Hydrogen at Al acceptors in 4H-SiC: four parameters from three trapping regimes

**The data**

An Al-doped 4H-SiC layer takes up deuterium at 600 K in three runs. The values below were made up for this exercise and rounded as data are. Errors are independent standard errors; the run times count as error-free.

• All runs: acceptor density N = (10¹⁷ ± 5 × 10¹⁵) cm⁻³.
• Run A, weak source, t_A = 10 s: the trapped deuterium falls off as exp(−x/L) with L = 21 ± 1 nm. At the surface a fraction 0.05 of the acceptors is occupied.
• Run B, strong source, t_B = 60 s: the acceptors are passivated down to a sharp front at X = 410 ± 10 nm. An undoped control layer, taken to be trap-free, gives the free surface concentration C₀ = (2.0 × 10¹⁵ ± 2 × 10¹⁴) cm⁻³.
• Run C, t_C = 3.6 × 10⁵ s: a small concentration step spreads on a uniform background with occupied fraction θ = 0.20 ± 0.01. Its effective diffusivity is D_eff = (2.1 × 10⁻¹⁵ ± 2 × 10⁻¹⁶) cm²/s.

Wanted are the capture radius R, the trap-free diffusivity D, the equilibrium constant K and the release rate ν.

**The model**

Free deuterium (concentration C) diffuses with constant D and without drift. Each immobile acceptor binds at most one atom:

∂C/∂t + N ∂θ/∂t = D ∂²C/∂x²
∂θ/∂t = kC(1 − θ) − νθ, with K = k/ν

Capture is taken as diffusion-limited at isolated absorbing spheres of radius R. The stationary profile around one sphere is C(1 − R/r), and its inflow 4πR²D·C/R gives k = 4πRD.

**Run A gives R**

With few traps filled and no release, ∂θ/∂t = kC. Once C is stationary, D ∂²C/∂x² = 4πRDN C. The solution that decays with depth is exp(−x/L), where

L = (4πRN)^(−1/2), so R = 1/(4πNL²).

Since θ grows as kCt, the trapped profile has the same L.

**Run B gives D**

Behind the front all traps are full. For C₀ ≪ N the free profile is nearly a straight line from C₀ to zero at X, and the arriving flux fills new traps:

N dX/dt = DC₀/X, so X² = 2DC₀t/N and D = NX²/(2C₀t_B).

The straight line ignores the free atoms stored behind the front. With them, X = 2λ√(Dt), where √π λ exp(λ²) erf(λ) = C₀/N. This raises the inferred D by 0.66 %, less than its standard error found below, so the simple formula is kept.

**Run C gives K and ν**

When capture and release balance, θ = KC/(1 + KC). The total concentration S = C + Nθ then obeys

dS/dC = 1 + KN/(1 + KC)².

The flux −D ∂C/∂x equals −D_eff ∂S/∂x with

D_eff = D/[1 + KN/(1 + KC)²].

Because 1/(1 + KC) = 1 − θ,

K = (D/D_eff − 1)/[N(1 − θ)²].

Finally ν = k/K. With k = D/(NL²),

ν = (1 − θ)² D D_eff/[L²(D − D_eff)].

The plot below shows D_eff against the free concentration C when capture and release balance, for N = 10¹⁷ cm⁻³, D = 7.00 × 10⁻¹⁰ cm²/s and K = 5.21 × 10⁻¹² cm³. D_eff is constant while the traps are nearly empty, then rises by orders of magnitude as they fill, and finally approaches D. Run C lies at the start of this rise.

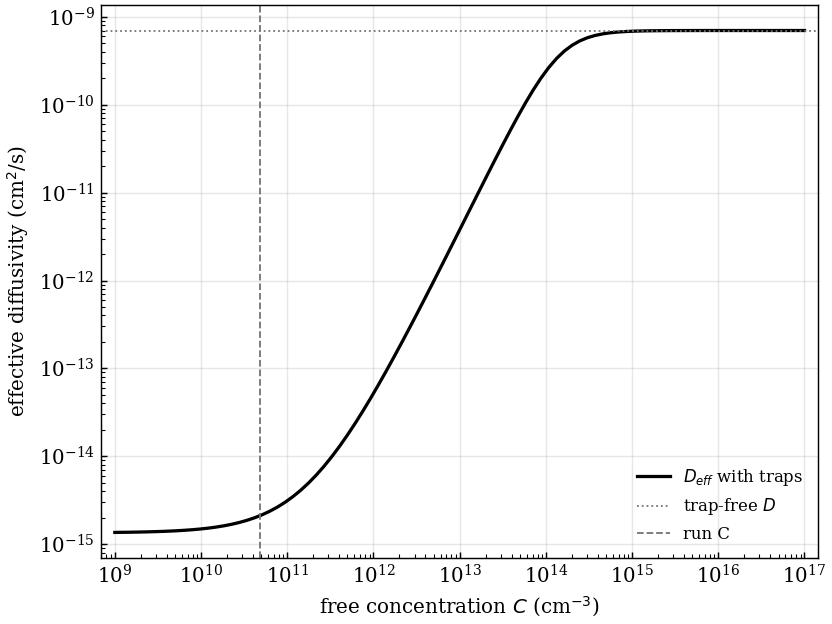

**How the errors carry through**

Write δy for the relative error of y, but Δθ for the absolute error of θ, and set g = D/(D − D_eff). To first order:

δR = −2δL − δN
δD = 2δX + δN − δC₀
δK = g(2δX − δC₀ − δD_eff) + (g − 1)δN + 2Δθ/(1 − θ)
δν = gδD_eff − 2δL − 2Δθ/(1 − θ) − (g − 1)δD

Each independent error enters once per line, so the squares of its terms add; in the last line, δD stands for the errors of X, N and C₀.

**Results**

• R = 1.80 nm, standard error 11 %
• D = 7.00 × 10⁻¹⁰ cm²/s, standard error 12 %
• K = 5.21 × 10⁻¹² cm³, standard error 15 %
• ν = 3.05 × 10⁻⁴ s⁻¹, standard error 14 %

Here g − 1 = 3.0 × 10⁻⁶. The errors of N, C₀ and X therefore almost cancel in ν. Treating R, D and K as independent in ν = 4πRD/K would give 22 %, which is too large because they share data. A better C₀ sharpens D and K; a sharper ν needs better values of L, D_eff or θ.

**Do the runs fit their regimes?**

• Run A: Dt_A/L² = 1590, so the free profile had time to become stationary. Release is small, νt_A = 0.0030, and so is the surface occupation.
• Run B: C₀/N = 0.020 and νt_B = 0.018 are small. Capture ahead of the front extends over about L, and L/X = 0.051, so the front is sharp.
• Run C: νt_C = 110, so capture and release had time to balance.

The inferred parameters thus agree with the premises used to obtain them.